# Downfolding a Hamiltonian onto a subspace: notes with a BN monolayer near K

## 1. Premises and target

I take a Hermitian matrix $H$ on a finite-dimensional space with an orthonormal basis. The space is split by two orthogonal projectors,

$$P+Q=1,\qquad PQ=QP=0,\qquad P^2=P=P^\dagger,\qquad Q^2=Q=Q^\dagger .$$

$P$ selects the states I keep and $Q$ those I eliminate. I write $H_{PQ}=PHQ$ and so on, and regard each block as a matrix between the two subspaces. Hermiticity gives $H_{QP}=H_{PQ}^\dagger$. A bare number such as $z$ inside a block stands for $z$ times the identity of that block.

The two resolvents are

$$G(z)=(z-H)^{-1},\qquad R(z)=(z-H_{QQ})^{-1}.$$

The first exists when $z$ is not an eigenvalue of $H$, the second when $z$ is not an eigenvalue of $H_{QQ}$. I want to show that, when both exist,

$$G_{PP}(z)=\left[z-H_{\rm eff}(z)\right]^{-1},\qquad H_{\rm eff}(z)=H_{PP}+H_{PQ}\,R(z)\,H_{QP}. \tag{1}$$

I also want the eigenvalues and full eigenvectors of $H$ from $H_{\rm eff}$. The term

$$\Sigma(z)=H_{PQ}R(z)H_{QP}$$

is the embedding self-energy: it carries the whole effect of the eliminated states on the kept ones. Since the premises are Hermiticity and finite dimension, $H$ may be a one-particle matrix or a many-electron Hamiltonian in a finite basis. In the second case $G$ is the resolvent of that Hamiltonian, not the one-particle propagator.

## 2. The projected resolvent

I start from $(z-H)G=1$ and take its $PP$ and $QP$ blocks:

$$(z-H_{PP})G_{PP}-H_{PQ}G_{QP}=1_P, \tag{2}$$

$$-H_{QP}G_{PP}+(z-H_{QQ})G_{QP}=0. \tag{3}$$

The right side of (3) vanishes because $Q\,1\,P=0$. As $R(z)$ exists, I can multiply (3) by it from the left:

$$G_{QP}=R(z)H_{QP}G_{PP}. \tag{4}$$

Insertion in (2) gives

$$\left[z-H_{PP}-H_{PQ}R(z)H_{QP}\right]G_{PP}=1_P .$$

The bracket is $z-H_{\rm eff}(z)$. It is a square matrix on the $P$ space, and $G_{PP}$ is its right inverse. For finite square matrices a right inverse is the two-sided inverse, which proves (1).

## 3. Determinant and the remaining blocks

To find out which eigenvalues $H_{\rm eff}$ retains, I factorise $z-H$. For $z$ outside the spectrum of $H_{QQ}$, with $R=R(z)$,

$$z-H=
\begin{pmatrix}1&-H_{PQ}R\\0&1\end{pmatrix}
\begin{pmatrix}z-H_{\rm eff}(z)&0\\0&z-H_{QQ}\end{pmatrix}
\begin{pmatrix}1&0\\-RH_{QP}&1\end{pmatrix}. \tag{5}$$

I verify this by multiplication. The last two factors give

$$\begin{pmatrix}z-H_{\rm eff}(z)&0\\-H_{QP}&z-H_{QQ}\end{pmatrix},$$

because $(z-H_{QQ})R=1_Q$. Multiplication by the first factor leaves the lower row unchanged. The upper right block becomes $-H_{PQ}R(z-H_{QQ})=-H_{PQ}$. The upper left block becomes

$$z-H_{\rm eff}(z)+H_{PQ}RH_{QP}=z-H_{PP}.$$

These are the four blocks of $z-H$.

The outer factors in (5) are triangular with unit diagonal, so their determinants equal 1. Hence

$$\det(z-H)=\det(z-H_{QQ})\,\det\left[z-H_{\rm eff}(z)\right]. \tag{6}$$

For a real $E$ outside the spectrum of $H_{QQ}$, the first factor on the right is nonzero. Therefore

$$E\ \text{is an eigenvalue of}\ H\quad\Longleftrightarrow\quad \det\left[E-H_{\rm eff}(E)\right]=0. \tag{7}$$

Equation (7) is nonlinear in $E$, since the matrix itself depends on $E$. This is how a small matrix can have more roots than it has rows.

When $z$ is also outside the spectrum of $H$, I can invert (5) factor by factor in reverse order:

$$G=
\begin{pmatrix}1&0\\RH_{QP}&1\end{pmatrix}
\begin{pmatrix}G_{PP}&0\\0&R\end{pmatrix}
\begin{pmatrix}1&H_{PQ}R\\0&1\end{pmatrix}.$$

The product reproduces (4) and supplies the other two blocks:

$$G_{PQ}=G_{PP}H_{PQ}R,\qquad G_{QQ}=R+RH_{QP}G_{PP}H_{PQ}R. \tag{8}$$

Thus $G_{PP}$, together with $R$ and the coupling, determines the full resolvent. The second term of $G_{QQ}$ describes a path from $Q$ into $P$, propagation there with all returns included, and a path back to $Q$.

## 4. Eigenvectors and the eliminated component

Let $H\psi=E\psi$ with $\psi\neq0$, and let $E$ lie outside the spectrum of $H_{QQ}$. I split $\psi=\psi_P+\psi_Q$ and project:

$$H_{PP}\psi_P+H_{PQ}\psi_Q=E\psi_P,\qquad H_{QP}\psi_P+H_{QQ}\psi_Q=E\psi_Q .$$

The second equation gives

$$\psi_Q=(E-H_{QQ})^{-1}H_{QP}\psi_P, \tag{9}$$

and the first then becomes

$$H_{\rm eff}(E)\psi_P=E\psi_P. \tag{10}$$

The component $\psi_P$ cannot vanish, because (9) would then make $\psi_Q$ and hence $\psi$ vanish.

Conversely, I take a nonzero $\psi_P$ that solves (10) and define $\psi_Q$ by (9). Then the second projected equation holds by construction, and (10) is the first one. So $\psi_P+\psi_Q$ is an eigenvector of $H$. The map $\psi_P\mapsto\psi_P+\psi_Q$ is linear, and its inverse is projection with $P$. The two solution spaces therefore have the same dimension, and degeneracies are preserved.

## 5. Weight in the kept space

A normalised solution $\varphi$ of (10) is not yet a normalised eigenvector of $H$. For real $E$ the matrix $R(E)$ is Hermitian, and the full norm is

$$\langle\psi|\psi\rangle=\langle\varphi|\varphi\rangle+\langle\varphi|H_{PQ}R(E)^2H_{QP}|\varphi\rangle .$$

Differentiation of $(E-H_{QQ})R=1_Q$ gives $R+(E-H_{QQ})R'=0$, thus $R'=-R^2$. It follows that

$$\frac{dH_{\rm eff}}{dE}=-H_{PQ}R(E)^2H_{QP}, \tag{11}$$

and the fraction of the normalised state that lies in $P$ is

$$Z=\frac{\langle\varphi|\varphi\rangle}{\langle\psi|\psi\rangle}
=\frac{1}{1-\langle\varphi|H_{\rm eff}'(E)|\varphi\rangle},\qquad \langle\varphi|\varphi\rangle=1. \tag{12}$$

From (11), $-\langle\varphi|H_{\rm eff}'|\varphi\rangle=\|R H_{QP}\varphi\|^2\ge0$, so $0<Z\le1$.

The same number appears in the resolvent. With orthonormal eigenvectors $\psi_n$ of $H$,

$$G_{PP}(z)=\sum_n\frac{P|\psi_n\rangle\langle\psi_n|P}{z-E_n}.$$

At a nondegenerate eigenvalue outside the spectrum of $H_{QQ}$, the residue is therefore $Z|\varphi\rangle\langle\varphi|$. Its trace is $Z$: the strength of the pole seen from $P$ is the weight of the state in $P$.

## 6. Levels that the kept space cannot see

The condition on the spectrum of $H_{QQ}$ matters at K, so I work out the relevant case. Let $\chi_a$ be orthonormal eigenvectors of $H_{QQ}$ with eigenvalues $\epsilon_a$. Then

$$\Sigma(z)=\sum_a\frac{|c_a\rangle\langle c_a|}{z-\epsilon_a},\qquad |c_a\rangle=H_{PQ}|\chi_a\rangle. \tag{13}$$

If $c_a=0$, that term is absent from $\Sigma$. At the same time

$$H\chi_a=H_{PQ}\chi_a+H_{QQ}\chi_a=\epsilon_a\chi_a,$$

so $\chi_a$ is an eigenvector of the full $H$ with no component in $P$. It contributes nothing to $G_{PP}$. In (6) its eigenvalue is carried by the factor $\det(z-H_{QQ})$.

## 7. The BN monolayer model

I now use a one-particle model of a flat BN monolayer with one orbital per atom. Different orbitals are orthonormal, spin is omitted, and hopping connects nearest neighbours. The energy zero is midway between the two on-site energies: $+\Delta$ on B and $-\Delta$ on N, with $\Delta>0$. The hopping matrix element is $-t$, with $t>0$, and the bond length is $b$.

The three vectors from a B atom to its N neighbours are

$$\boldsymbol\delta_1=b(0,1),\quad
\boldsymbol\delta_2=b\left(\tfrac{\sqrt3}{2},-\tfrac12\right),\quad
\boldsymbol\delta_3=b\left(-\tfrac{\sqrt3}{2},-\tfrac12\right).$$

I form a Bloch state on each sublattice with phase $e^{i\mathbf k\cdot\mathbf r}$ at the atomic position $\mathbf r$. Translation symmetry separates the wave vectors, and each one has the matrix

$$H(\mathbf k)=\begin{pmatrix}\Delta&-tf\\-tf^*&-\Delta\end{pmatrix},\qquad
f(\mathbf k)=\sum_{j=1}^3e^{i\mathbf k\cdot\boldsymbol\delta_j}, \tag{14}$$

in the order B, N.

I choose the corner $\mathbf K=(4\pi/(3\sqrt3\,b),0)$. The phases $\mathbf K\cdot\boldsymbol\delta_j$ are $0$, $2\pi/3$ and $-2\pi/3$, so $f(\mathbf K)=1+2\cos(2\pi/3)=0$. For $\mathbf k=\mathbf K+\mathbf q$, the first-order term is

$$i\sum_j(\mathbf q\cdot\boldsymbol\delta_j)e^{i\mathbf K\cdot\boldsymbol\delta_j}
=\frac{3b}{2}(-q_x+iq_y),$$

where I used $e^{2\pi i/3}+e^{-2\pi i/3}=-1$ and $e^{2\pi i/3}-e^{-2\pi i/3}=i\sqrt3$. Therefore

$$|f|^2=\frac94b^2q^2+O(q^3). \tag{15}$$

### Elimination of N

Here $P$ is the B state and $Q$ the N state. The blocks are numbers: $H_{PP}=\Delta$, $H_{QQ}=-\Delta$, $H_{PQ}=-tf$. With $s=t^2|f|^2$, equation (1) gives

$$H_{\rm eff}(E)=\Delta+\frac{s}{E+\Delta}. \tag{16}$$

For $s>0$, the condition $E=H_{\rm eff}(E)$ multiplied by $E+\Delta$ reads

$$(E-\Delta)(E+\Delta)=s,\qquad E_\pm=\pm\varepsilon,\qquad \varepsilon=\sqrt{\Delta^2+s}. \tag{17}$$

Neither root equals $-\Delta$, so the multiplication has added no false solution. The single energy-dependent B level yields both bands.

At K itself, $s=0$ and $H_{\rm eff}=\Delta$. The B equation gives $E=\Delta$, while the N level at $-\Delta$ is uncoupled and invisible from B, as in section 6. The gap at K is $2\Delta$. As $s\ge0$ at every wave vector, (17) also shows that K is a minimum of the upper band and a maximum of the lower one.

The derivative of (16) and $s=(E-\Delta)(E+\Delta)$ turn (12) into

$$Z=\frac{1}{1+s/(E+\Delta)^2}=\frac{E+\Delta}{2E}. \tag{18}$$

For the upper band this is $(\varepsilon+\Delta)/(2\varepsilon)$. For the lower band it is $(\varepsilon-\Delta)/(2\varepsilon)$. The two B weights add to 1, and the lower one tends to zero as K is approached. The missing root at K is thus the limit of a pole whose strength vanishes. Equation (9) gives the N amplitude,

$$\frac{\psi_N}{\psi_B}=-\frac{tf^*}{E+\Delta}. \tag{19}$$

### Removal of the energy dependence

For the upper band I write $E=\Delta+y$, with $y>0$ when $s>0$. The full equation is

$$y=\frac{s}{2\Delta+y}. \tag{20}$$

**Static form.** I evaluate $\Sigma$ at the B level $E=\Delta$ and obtain $y_{\rm st}=s/(2\Delta)$. Since (20) means $s=2\Delta y+y^2$, the error is

$$y_{\rm st}-y=\frac{y^2}{2\Delta}. \tag{21}$$

**Linearised form.** I keep the first derivative of $\Sigma$ at $E=\Delta$, so that

$$y_{\rm lin}=\frac{s}{2\Delta}-\frac{s}{4\Delta^2}y_{\rm lin}
\quad\Longrightarrow\quad
y_{\rm lin}=\frac{2\Delta s}{4\Delta^2+s}.$$

With $s=2\Delta y+y^2$ this leaves

$$y-y_{\rm lin}=\frac{y^3}{4\Delta^2+2\Delta y+y^2}. \tag{22}$$

The full shift is bracketed, $y_{\rm lin}<y<y_{\rm st}$. As $y$ is of order $q^2$, the static error is of order $q^4$ and the linearised error of order $q^6$. Both forms therefore give the correct band-edge mass. From (15) and $y\simeq s/(2\Delta)=\hbar^2q^2/(2m_c)$,

$$m_c=\frac{4\hbar^2\Delta}{9t^2b^2}. \tag{23}$$

## 8. Numerical illustration near K

I assume $\Delta=$ 3 eV, $t=$ 2.5 eV and $b=$ 0.145 nm. The results below belong to this model. At K the B and N levels are at $+\Delta$ and $-\Delta$, and the gap is 6 eV.

To make the eliminated sublattice act, I move from K by $q=$ 2 nm$^{-1}$ along $+x$. On this line (14) is real,

$$f=1+2\cos\left(\frac{2\pi}{3}+\frac{\sqrt3\,qb}{2}\right),$$

and I use this full expression instead of its small-$q$ form. It gives $f=$ −0.399 and $s=$ 0.995 eV$^2$. The upper band then has these values:

- energy from the full equation: $E_+=$ 3.1615 eV
- full shift from the B level: $y=$ 161.54 meV
- static shift: $y_{\rm st}=$ 165.89 meV, too large by 4.35 meV
- linearised shift: $y_{\rm lin}=$ 161.43 meV, too small by 0.114 meV
- amplitude ratio: $\psi_N/\psi_B=$ 0.162
- weight on B: $Z=$ 0.9745, and on N: $1-Z=$ 0.0255

The same B equation has its second root at $E_-=$ −3.1615 eV, where the B weight is 0.0255. The band-edge mass from (23) is 0.773 free-electron masses.

How quickly do the static and linearised forms lose accuracy away from K? The plot shows the sizes of their errors, $y_{\rm st}-y$ and $y-y_{\rm lin}$, against $q$ along $+x$ on logarithmic axes, with $\Delta=$ 3 eV, $t=$ 2.5 eV and $b=$ 0.145 nm held fixed. The linearised error is the smaller one throughout this range and falls more steeply towards K, in line with the orders $q^6$ and $q^4$ found from (22) and (21).

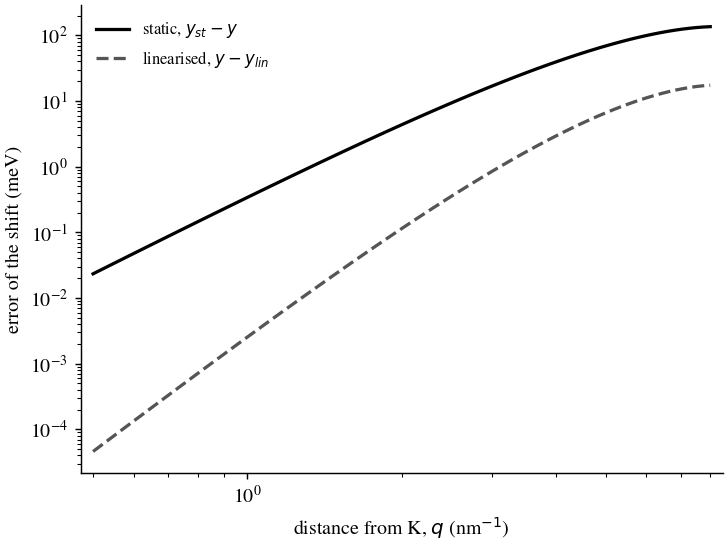

The N amplitude is absent from the one-component equation but is recovered from (19), and its square relative to $|\psi_B|^2$ accounts for the reduction of $Z$ below 1:

$$Z=\frac{1}{1+|\psi_N/\psi_B|^2}.$$